Tunnelling width of hydrogen parabolic states: a wrong attempt and its repair

Take a nonrelativistic, spinless electron bound to a fixed proton in a uniform static field F > 0 along +z. In atomic units H = −∇²/2 − 1/r + Fz, so the electron escapes toward negative z. A state carries the parabolic quantum numbers n₁, n₂ and m, with μ = |m| and n = n₁ + n₂ + μ + 1. Its width Γ is the decay rate of the probability, so that the complex energy is E − iΓ/2. We seek the leading term of Γ as F → 0 at fixed quantum numbers. The linear Stark effect gives

E = −κ²/2 = −1/(2n²) + (3/2)n(n₁ − n₂)F + O(F²),   (1)

which defines κ > 0, and hence

2κ³/(3F) = 2/(3n³F) − 3(n₁ − n₂) + O(F).   (2)

The wrong attempt

This attempt is wrong, and so is its result (4). The potential barrier is lowest on the negative z axis, so put s = −z and treat the escape as motion along that line:

u″ + (2E + 2/s + 2Fs)u = 0.   (3, wrong)

Multiply the Kepler frequency 1/(2πn³) by the WKB transmission exp(−2S_z), where

S_z = ∫ (κ² − 2/s − 2Fs)^(1/2) ds

runs between the two turning points. Split the integral at a point s well beyond the inner turning point but with Fs² small. The inner part, without the field term, tends to κs − (1/κ)[ln(2κ²s) + 1]. The outer part, expanded to first order in the Coulomb term, tends to κ³/(3F) − κs − (1/κ) ln[2κ²/(Fs)]. Their sum is

S_z = κ³/(3F) − (1/κ)[ln(4κ⁴/F) + 1].

With (2), and with e the base of natural logarithms,

Γ_z = (2πn³)⁻¹ [4e/(n⁴F)]^(2n) exp[3(n₁ − n₂) − 2/(3n³F)].   (4, wrong)

The symptom

For the ground state, (4) gives [8e²/(πF²)] exp[−2/(3F)]. The weak-field law for 1s, derived below, is (4/F) exp[−2/(3F)]. The exponentials agree, but the ratio 2e²/(πF) diverges in the very limit for which (4) was constructed. No field-independent change of the attempt frequency can repair a wrong power of F.

A second sign is that (4) gives one and the same width to the states (n₁, n₂, μ) = (2, 2, 0), (1, 1, 2) and (0, 0, 4). The last two wave functions vanish on the axis along which the electron was supposed to leave, and the attempt takes no account of this.

The faulty line

The fault is the reduction to motion along a line in (3), which makes two omissions. The first is the transverse kinetic energy −(∂²/∂x² + ∂²/∂y²)/2. Applied to the ground-state function ψ = exp(−r), this operator gives +ψ/s on the axis, equal in size to the Coulomb term and opposite in sign. Left uncancelled, the Coulomb term integrates to the logarithm in S_z across a barrier whose length grows as 1/F, and puts a spurious factor F⁻² into the 1s width. The second omission is the cross-section over which the wave spreads. The integral of ψ² over the plane z = −s is its value on the axis times the area π(s + 1/2). At s ∼ 1/F this area supplies a factor F⁻¹, which the attempt lacks. Together the two omissions leave the exponential intact and give the 1s ratio ∝ F⁻²/F⁻¹ = 1/F.

The mended derivation

Use the coordinates ξ = r + z, η = r − z and the azimuth φ, with volume element (ξ + η) dξ dη dφ/4. The substitution

ψ = C f(ξ) g(η) exp(imφ)/(2πξη)^(1/2)

separates the Schrödinger equation into

f″ + [E/2 + β₁/ξ + (1 − m²)/(4ξ²) − Fξ/4] f = 0,   (5a)

g″ + [E/2 + β₂/η + (1 − m²)/(4η²) + Fη/4] g = 0,   (5b)

with β₁ + β₂ = 1. The field confines the motion in ξ and opens a barrier in η. On the negative z axis η = 2s, and (5b) becomes

d²g/ds² + [2E + 2β₂/s + (1 − m²)/(4s²) + 2Fs] g = 0.

The charge in the barrier is thus β₂, where (3) had 1.

At F = 0 the solutions are f = w_n₁(ξ/n) and g = w_n₂(η/n), where

w_k(t) = [k!/(k + μ)!]^(1/2) t^((μ+1)/2) exp(−t/2) L_k^μ(t)

and L_k^μ is the associated Laguerre polynomial, with highest term (−t)^k/k!. The separation constant is β₂ = λ/n, with λ = n₂ + (μ + 1)/2. Over 0 < t < ∞ one has ∫w_k² dt/t = 1 and ∫w_k² dt = 2k + μ + 1. The norm of ψ is then C²n²/2, so C² = 2/n².

The width is the probability current through a surface of constant η beyond the barrier. The scale factors of the coordinates satisfy h_ξ h_φ/h_η = η, and f keeps its zero-field form at leading order. Therefore

Γ = ∫ η Im(ψ* ∂ψ/∂η) dξ dφ = (2/n²) Im(g* g′).   (6)

Write the bracket in (5b) as p² beyond the barrier and as −q² inside it. The outgoing wave g = A p^(−1/2) exp(i∫p dη) has Im(g* g′) = |A|². The WKB connection formula at the simple outer turning point joins it to

|g| = |A| q^(−1/2) exp S(η)

deep inside the barrier, where S(η) is the integral of q from η to that turning point.

To fix A, choose η in the window n³ ≪ η ≪ (nF)^(−1/2), which opens as F → 0. There g still has its zero-field form, and the highest power of the polynomial dominates:

|g| = (η/n)^λ exp[−η/(2n)]/[n₂!(n₂ + μ)!]^(1/2).   (7)

For the WKB side put η₀ = κ²/F and expand in the Coulomb term:

q ≈ (κ/2)(1 − η/η₀)^(1/2) − β₂/[κη(1 − η/η₀)^(1/2)].

The term in 1/η² contributes O(1/η) to S and drops out in the limit. Integration up to η₀ gives

S(η) = [κ³/(3F)](1 − η/η₀)^(3/2) − (2β₂/κ) artanh[(1 − η/η₀)^(1/2)],

which in the window becomes

S(η) = κ³/(3F) − κη/2 − (β₂/κ) ln(4η₀/η).   (8)

The O(F) shifts of κ and β₂ change the last two terms by amounts of order Fη and F ln F, which vanish in the limit. In these terms, and in q ≈ κ/2, we may therefore set κ = 1/n and β₂/κ = λ. The first term is divided by F and requires (2). The WKB form now has the same dependence on η as (7), and comparison gives

|A|² = [2n n₂!(n₂ + μ)!]⁻¹ [4/(n³F)]^(2λ) exp[−2κ³/(3F)].

Inserting this in (6) and using (2) yields

Γ = [n³ n₂!(n₂ + μ)!]⁻¹ [4/(n³F)]^(2n₂+μ+1) exp[3(n₁ − n₂) − 2/(3n³F)].   (9)

For n = 1 this reduces to Γ = (4/F) exp[−2/(3F)].

The size of the error

Dividing (4) by (9) gives

Γ_z/Γ = [n₂!(n₂ + μ)!/(2π)] (e/n)^(2n) [4/(n³F)]^(2n₁+μ+1).   (10)

The surplus exponent is 2nβ₁: the attempt put into the barrier the share β₁ of the charge that binds the motion in ξ.

For n = 5 at 500 kV/cm, the field in atomic units is F = 9.72 × 10⁻⁵, and 4/(n³F) = 329. The atomic unit of rate is 4.13 × 10¹⁶ s⁻¹.

(n₁, n₂, μ) | wrong Γ_z in s⁻¹ | Γ from (9) in s⁻¹ | Γ_z/Γ
(0, 4, 0) | 1.6 × 10⁷ | 2.4 × 10⁵ | 68
(2, 2, 0) | 2.7 × 10¹² | 480 | 5.5 × 10⁹
(1, 1, 2) | 2.7 × 10¹² | 320 | 8.3 × 10⁹
(0, 0, 4) | 2.7 × 10¹² | 80 | 3.3 × 10¹⁰

The three widths that (4) made equal stand as 6 : 4 : 1. At this field (nF)^(−1/2) = 45 lies below n³, so the premise of a wide matching window is not met. The entries are the values of the two leading terms, and their ratio measures the slip at that order.

The plot below follows the ratio (10) to weaker fields for three of these states (n₁, n₂, μ), with n = 5 held fixed. On logarithmic axes each is a straight line of slope −(2n₁ + μ + 1), which is −1 for (0, 4, 0) and −5 for both (2, 2, 0) and (0, 0, 4). The error of (4) thus grows without bound as F → 0, the very limit in which the leading term (9) becomes accurate.

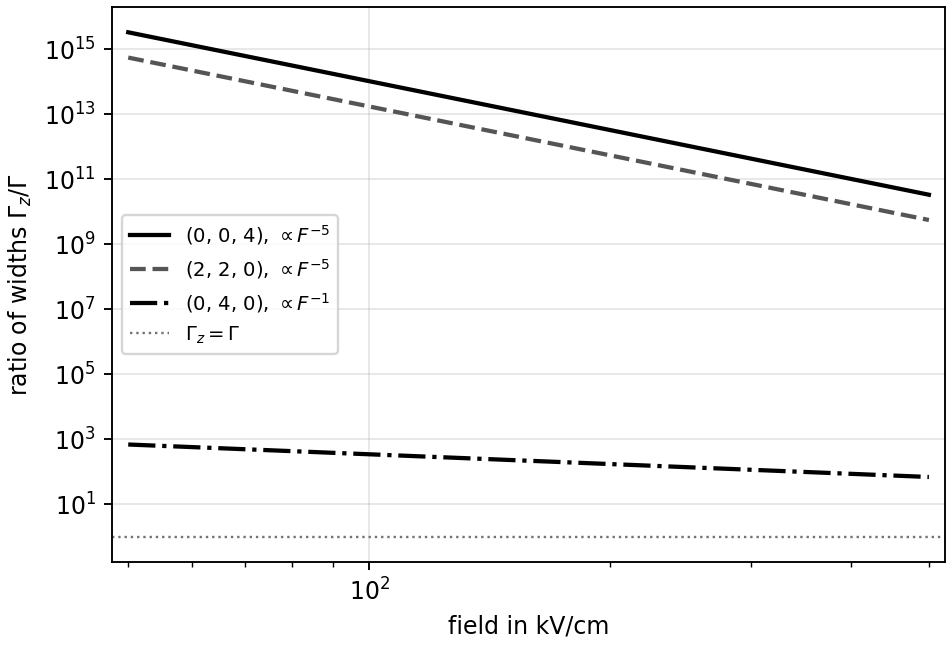

The barriers can also be compared without expanding the integrals. For m = 0, Langer's WKB replacement of 1 − m² by −m² removes the term in 1/s², and the barrier integral of (5b) is S_z with the charge β₂ in place of 1. Take β₂ = λ/n and the first-order energy (1), and integrate numerically. The wrong charge then raises exp(−2S_z) by a factor of 84 for (0, 4, 0) and of 1.8 × 10¹⁰ for (2, 2, 0), each within a factor of five of (10).

For the state (4, 0, 0) the slip removes the barrier altogether. In atomic units its first-order energy, −0.0171, lies above the top of the barrier in (3), −2√F = −0.0197. With its proper charge β₂ = 1/10 the top is at −2(β₂F)^(1/2) = −0.00624, above the level, and the leading term (9) gives Γ = 0.027 s⁻¹.